# Mean-square displacement of a scattered secondary electron

**Student:** A secondary electron is released at one point of a resist film and comes to rest at another. I want the mean-square distance between the two points. What has to be assumed before that is a well-posed question?

**Lecturer:** Five premises.

1. The electron starts at the origin and makes $n$ straight steps, with $n\ge 1$ a fixed whole number. Step $i$ has length $\ell_i$ and direction $\mathbf u_i$, a unit vector. The displacement is
$$\mathbf R=\sum_{i=1}^{n}\ell_i\,\mathbf u_i .$$
2. The lengths are independent of one another, and each has the probability density $e^{-\ell/L}/L$ for $\ell\ge 0$, with the same $L$ at every step.
3. The lengths are independent of the directions.
4. Between two successive steps the electron is deflected by a polar angle $\theta$ and an azimuth $\varphi$ about its old direction. The azimuth is uniform between $0$ and $2\pi$ and independent of $\theta$. Each deflection is drawn from the same distribution, independently of everything before it, and $g=\langle\cos\theta\rangle$.
5. The film is homogeneous, isotropic and unbounded, so no step is cut off by a surface.

Angle brackets denote the average over many electrons. I take $-1<g<1$ and treat $g\to1$ as a limit.

**Student:** How many deflections are there? With $n$ steps I could count $n$ collisions.

**Lecturer:** There are $n$ collisions, one at the end of each step, but the electron is counted as stopped at the last one. A direction chosen there would belong to a step that is never made. So $n-1$ deflections enter $\mathbf R$.

## Squaring the displacement

**Student:** Then square the sum.

**Lecturer:** The square of a vector is its scalar product with itself:
$$R^2=\sum_{i=1}^{n}\sum_{j=1}^{n}\ell_i\ell_j\,\mathbf u_i\cdot\mathbf u_j .$$
The terms with $i=j$ contain $\mathbf u_i\cdot\mathbf u_i=1$. The terms with $i\ne j$ come in equal pairs, because exchanging $i$ and $j$ changes nothing. Hence
$$R^2=\sum_{i=1}^{n}\ell_i^2+2\sum_{i<j}\ell_i\ell_j\,\mathbf u_i\cdot\mathbf u_j .$$
Now average. Premise 3 separates lengths from directions, and premise 2 separates $\ell_i$ from $\ell_j$ when $i\neq j$:
$$\langle R^2\rangle=\sum_{i=1}^{n}\langle\ell_i^2\rangle+2\sum_{i<j}\langle\ell_i\rangle\langle\ell_j\rangle\,\langle\mathbf u_i\cdot\mathbf u_j\rangle .$$

**Student:** Why not put $L^2$ for every product of lengths? The mean length is $L$, after all.

**Lecturer:** Because the first sum contains the mean of a square, and the second contains the square of a mean. Integrate by parts for both. The mean is
$$\langle\ell\rangle=\int_0^\infty \ell\,\frac{e^{-\ell/L}}{L}\,d\ell=\Big[-\ell e^{-\ell/L}\Big]_0^\infty+\int_0^\infty e^{-\ell/L}\,d\ell=L .$$
The boundary term vanishes at both ends. For the square,
$$\langle\ell^2\rangle=\Big[-\ell^2e^{-\ell/L}\Big]_0^\infty+2\int_0^\infty \ell\,e^{-\ell/L}\,d\ell=2L\langle\ell\rangle=2L^2 .$$
The second equality uses the first integral: without its factor $1/L$ it equals $L\langle\ell\rangle$. So a step paired with itself contributes $2L^2$, and two different steps contribute the factor $L^2$:
$$\langle R^2\rangle=2nL^2+2L^2\sum_{i<j}\langle\mathbf u_i\cdot\mathbf u_j\rangle .$$

**Student:** And if all steps had exactly the length $L$?

**Lecturer:** Then $\langle\ell^2\rangle=L^2$, and the first term would be $nL^2$. The second sum would be unchanged. The spread of the exponential lengths therefore adds $nL^2$, which is $n$ times their variance $2L^2-L^2$.

## How long a direction is remembered

**Student:** For neighbouring steps, $\langle\mathbf u_i\cdot\mathbf u_{i+1}\rangle=g$ by definition. For steps further apart the angles do not simply add, since the electron can turn left and then up. What replaces the sum of angles?

**Lecturer:** A conditional average of the vector itself. Let $\mathbf e_1$ and $\mathbf e_2$ be two unit vectors perpendicular to $\mathbf u_i$ and to each other. The new direction is
$$\mathbf u_{i+1}=\cos\theta\,\mathbf u_i+\sin\theta\,(\cos\varphi\,\mathbf e_1+\sin\varphi\,\mathbf e_2).$$
Hold the history up to $\mathbf u_i$ fixed and average over the deflection. The uniform azimuth gives $\langle\cos\varphi\rangle=\langle\sin\varphi\rangle=0$, and it is independent of $\theta$, so both perpendicular parts vanish. What remains is
$$\langle\mathbf u_{i+1}\,|\,\mathbf u_1,\dots,\mathbf u_i\rangle=g\,\mathbf u_i .$$

**Student:** That is one collision. I need $j-i$ of them.

**Lecturer:** Apply the rule repeatedly, starting with the latest collision. Averaging over the deflection before step $j$ turns $\mathbf u_j$ into $g\,\mathbf u_{j-1}$. Averaging over the one before that turns $g\,\mathbf u_{j-1}$ into $g^2\,\mathbf u_{j-2}$. After $j-i$ averages,
$$\langle\mathbf u_j\,|\,\mathbf u_1,\dots,\mathbf u_i\rangle=g^{\,j-i}\,\mathbf u_i .$$
Take the scalar product with $\mathbf u_i$, which is fixed in this average, and use $\mathbf u_i\cdot\mathbf u_i=1$:
$$\langle\mathbf u_i\cdot\mathbf u_j\rangle=g^{\,j-i}\qquad(j>i).$$

**Student:** Let me test that on two collisions with ordinary trigonometry. If the deflections are $\theta_1$ and $\theta_2$, and $\varphi$ is the azimuth of the second relative to the plane of the first, the total angle $\Theta$ obeys
$$\cos\Theta=\cos\theta_1\cos\theta_2-\sin\theta_1\sin\theta_2\cos\varphi .$$
The average over $\varphi$ removes the last term. The two polar angles are independent, so $\langle\cos\Theta\rangle=g\cdot g=g^2$.

**Lecturer:** That agrees with the general rule for $j-i=2$.

**Student:** Still, $g$ is a single number. Suppose one scatterer deflects every electron by the same angle, and another mixes forward and backward scattering. Can they really give the same answer?

**Lecturer:** For $\langle R^2\rangle$ they do, if their mean cosines agree along with $n$ and $L$. The angular distribution entered through $\langle\cos\theta\rangle$ and nowhere else in the steps above. This is a statement about the second moment of $\mathbf R$; it does not assert that the full distributions of $\mathbf R$ coincide.

## Summing over pairs

**Student:** So I have to add $g^{j-i}$ over all pairs with $i<j$.

**Lecturer:** Group the pairs by their separation $k=j-i$. The first member can be step $1,2,\dots,n-k$, so $n-k$ pairs have separation $k$. Define
$$S=\sum_{i<j}g^{\,j-i}=\sum_{k=1}^{n-1}(n-k)\,g^k .$$
For $n=1$ the sum is empty and $S=0$. For $n\ge2$ multiply by $g$ and rename the index:
$$gS=\sum_{k=2}^{n}(n-k+1)\,g^k .$$
Subtract this from $S$ power by power. The power $g^1$ has the coefficient $n-1$. Each power from $g^2$ to $g^{n-1}$ has the coefficient $(n-k)-(n-k+1)=-1$. The power $g^n$ occurs in $gS$ alone and has the coefficient $-1$. Therefore
$$(1-g)S=(n-1)g-\sum_{k=2}^{n}g^k=ng-\sum_{k=1}^{n}g^k .$$
The finite geometric sum is $\sum_{k=1}^{n}g^k=g(1-g^n)/(1-g)$. Dividing by $1-g$ gives
$$S=\frac{ng}{1-g}-\frac{g(1-g^n)}{(1-g)^2}.$$
At $n=1$ the two terms cancel, so the formula covers that case as well.

**Student:** Now put it into the mean square.

**Lecturer:** We have $\langle R^2\rangle=2L^2(n+S)$, and
$$n+\frac{ng}{1-g}=\frac{n(1-g)+ng}{1-g}=\frac{n}{1-g}.$$
The result is
$$\boxed{\;\langle R^2\rangle=2L^2\left[\frac{n}{1-g}-\frac{g(1-g^n)}{(1-g)^2}\right]\;}$$

## Objections to the result

**Student:** The minus sign bothers me. If $g$ is positive, the electron tends to keep going. Why does a term proportional to $g$ reduce the displacement?

**Lecturer:** It reduces an overcount in the first term. Suppose each step were followed by an endless chain of further steps. Step $i$ would then collect the correlations $\sum_{k=1}^{\infty}g^k=g/(1-g)$, and all $n$ steps together would collect $ng/(1-g)$. But step $i$ has $n-i$ successors. The surplus assigned to it is
$$\sum_{k=n-i+1}^{\infty}g^k=\frac{g^{\,n-i+1}}{1-g}.$$
As $i$ runs from $1$ to $n$, the exponent $n-i+1$ runs from $n$ down to $1$. The total surplus is
$$\frac{1}{1-g}\sum_{m=1}^{n}g^m=\frac{g(1-g^n)}{(1-g)^2},$$
which is the subtracted term. The net effect of a positive $g$ is still an increase, because $S$ is a sum of non-negative terms when $0<g<1$, and it is positive for $n\ge2$.

**Student:** I would like to see cases where I know the answer independently. One step?

**Lecturer:** For $n=1$ the bracket is $1/(1-g)-g/(1-g)=1$, so $\langle R^2\rangle=2L^2=\langle\ell^2\rangle$. The value of $g$ drops out, since no deflection has taken place.

**Student:** Two steps I can do by hand. The square is $\ell_1^2+\ell_2^2+2\ell_1\ell_2\cos\theta$, with the average $2L^2+2L^2+2L^2g=(4+2g)L^2$.

**Lecturer:** The formula gives, with $1-g^2=(1-g)(1+g)$,
$$2L^2\,\frac{2-g(1+g)}{1-g}=2L^2\,\frac{(1-g)(2+g)}{1-g}=(4+2g)L^2 .$$
The two results agree.

**Student:** For isotropic scattering, $g=0$, I read off $2nL^2$. But for forward scattering, $g\to1$, both terms blow up.

**Lecturer:** Their difference stays finite, as the sum before its closed form shows. At $g=1$ it is
$$S=\sum_{k=1}^{n-1}(n-k)=\frac{n(n-1)}{2},$$
and therefore
$$\langle R^2\rangle\to2L^2\left[n+\frac{n(n-1)}{2}\right]=n(n+1)L^2 .$$
Compare this with a straight flight. Its total length has the mean $nL$ and, since the steps are independent, the variance $nL^2$. Its mean square is the squared mean plus the variance, $n^2L^2+nL^2$, which is the same expression.

**Student:** When may I treat the motion as diffusion, with a mean square proportional to the number of steps?

**Lecturer:** In the limit of large $n$ at fixed $|g|<1$. Then $g^n\to0$, the second term approaches a constant, and
$$\lim_{n\to\infty}\frac{\langle R^2\rangle}{n}=\frac{2L^2}{1-g}.$$
With the transport length $L_{\rm tr}=L/(1-g)$, the right-hand side is $2L\,L_{\rm tr}$. It is not $2L_{\rm tr}^2$ unless $g=0$: one factor $L$ comes from the step itself, and the other factor carries the sum over correlated successors.

The passage to this diffusive limit shows when $\langle R^2\rangle/(nL^2)$ is plotted against the number of steps, with $g$ held fixed along each curve. All curves start from the same value at $n=1$, and for $g<1$ they approach the constant $2/(1-g)$. The larger of the two positive mean cosines needs more steps to level off and at first stays close to the straight flight, which keeps rising.

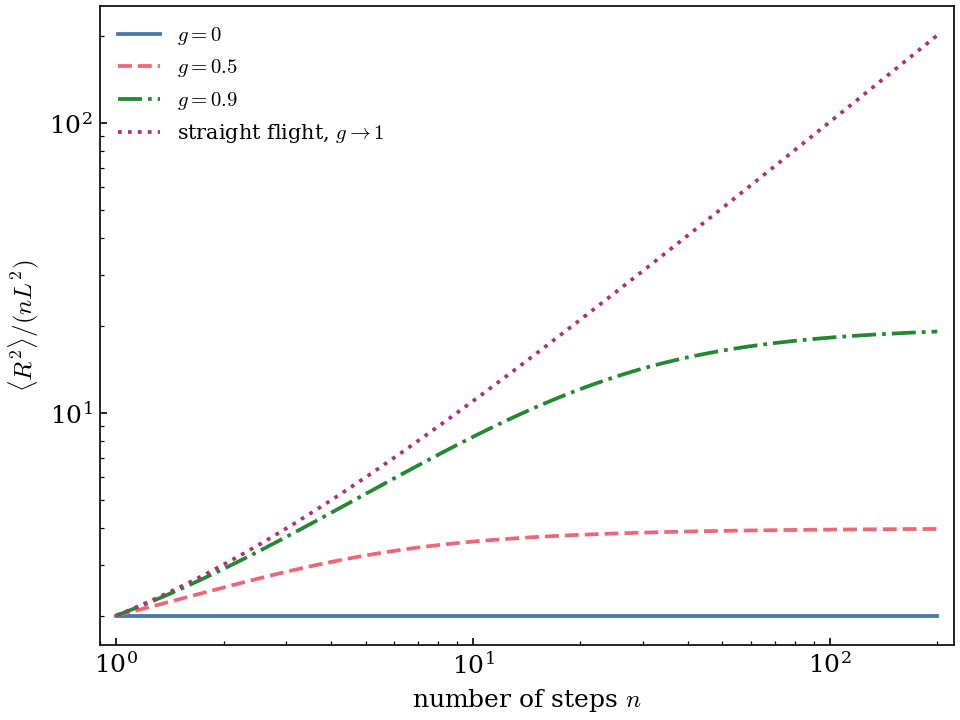

**Student:** Real collision counts fluctuate. Does a fixed $n$ make the formula useless then?

**Lecturer:** It can be averaged if $n$ is random but independent of the step lengths and deflections. For each value of $n$ the derivation applies as it stands. The result is linear in the two quantities $n$ and $g^n$, so a second average gives
$$\langle R^2\rangle=2L^2\left[\frac{\langle n\rangle}{1-g}-\frac{g\,(1-\langle g^n\rangle)}{(1-g)^2}\right].$$
Replacing $n$ by its mean in both places would require $\langle g^n\rangle=g^{\langle n\rangle}$, which a fixed $n$ satisfies.

## From distance to blur along one axis

**Student:** A line edge is displaced along one axis, say $x$. Do I take $\sqrt{\langle R^2\rangle}$?

**Lecturer:** No. That is the root-mean-square distance in three dimensions. For one axis I need a sixth premise: the first direction $\mathbf u_1$ is uniformly distributed over the sphere. The deflection rule refers to the electron's own direction and to no axis fixed in the film. Rotating a complete path therefore gives a path of the same probability density. It follows that
$$\langle X^2\rangle=\langle Y^2\rangle=\langle Z^2\rangle .$$
Since $X^2+Y^2+Z^2=R^2$, each of these equals $\langle R^2\rangle/3$.

**Student:** A blur should be measured from the mean position. Is the mean zero?

**Lecturer:** Yes. The direction rule gives $\langle\mathbf u_i\rangle=g^{i-1}\langle\mathbf u_1\rangle$, and an isotropic start has $\langle\mathbf u_1\rangle=0$. Hence $\langle\mathbf R\rangle=0$, and the standard deviation along any chosen axis is
$$\boxed{\;\sigma_x=\sqrt{\frac{\langle R^2\rangle}{3}}=L\sqrt{\frac23\left[\frac{n}{1-g}-\frac{g(1-g^n)}{(1-g)^2}\right]}\;}$$

**Student:** Could I have found the factor $1/3$ from a single step?

**Lecturer:** For a single step, yes. With $\vartheta$ the angle between $\mathbf u_1$ and the $x$ axis, a uniform direction gives
$$\langle\cos^2\vartheta\rangle=\frac12\int_0^\pi\cos^2\vartheta\,\sin\vartheta\,d\vartheta=\frac13 ,$$
so $\langle X^2\rangle=2L^2/3$. The rotation argument extends this factor to all $n$.

**Student:** What if every electron is launched along $z$?

**Lecturer:** The value of $\langle R^2\rangle$ survives, because $\langle\mathbf u_i\cdot\mathbf u_j\rangle$ was found without using the distribution of $\mathbf u_1$. The equal division among the axes does not survive. One step along $z$ already shows it: $\langle Z^2\rangle=2L^2$, while $\langle X^2\rangle=\langle Y^2\rangle=0$.

## A model electron in a polystyrene-type film

**Student:** Now give me a number for an electron of 10 eV in polystyrene.

**Lecturer:** I have to supply the film's parameters by assumption, so this is a model film of the polystyrene type. The electron starts isotropically with the given energy $E_0=$ 10 eV. Every collision removes an assumed energy $\Delta E=$ 0.25 eV, and the electron is counted as stopped when its energy reaches an assumed cut-off $E_c=$ 4 eV. The assumed mean step length is $L=$ 0.5 nm and the assumed mean cosine is $g=$ 0.3, both held constant during the slowing down.

**Student:** Then the energy fixes the number of steps.

**Lecturer:** In this model it does, since each step ends in one collision:
$$n=\frac{E_0-E_c}{\Delta E}= 24.$$
The two terms in the bracket are
$$\frac{n}{1-g}= 34.3,\qquad \frac{g(1-g^n)}{(1-g)^2}= 0.612.$$
Multiplying their difference by $2L^2$ gives
$$\langle R^2\rangle= 16.8\ \mathrm{nm^2},\qquad \sqrt{\langle R^2\rangle}= 4.10\ \mathrm{nm}.$$
The blur along one axis is
$$\sigma_x=\sqrt{\langle R^2\rangle/3}= 2.37\ \mathrm{nm}.$$

**Student:** The mean path length is $nL=$ 12 nm. So the rms distance is smaller than the mean path length here. What did the forward preference contribute?

**Lecturer:** Keep $n$ and $L$ and set $g=0$. Then $\sigma_x=L\sqrt{2n/3}=$ 2 nm. The assumed forward preference raises the one-axis blur from that value to 2.37 nm. Both numbers belong to the model film, because $L$, $g$, $\Delta E$ and $E_c$ were assumed.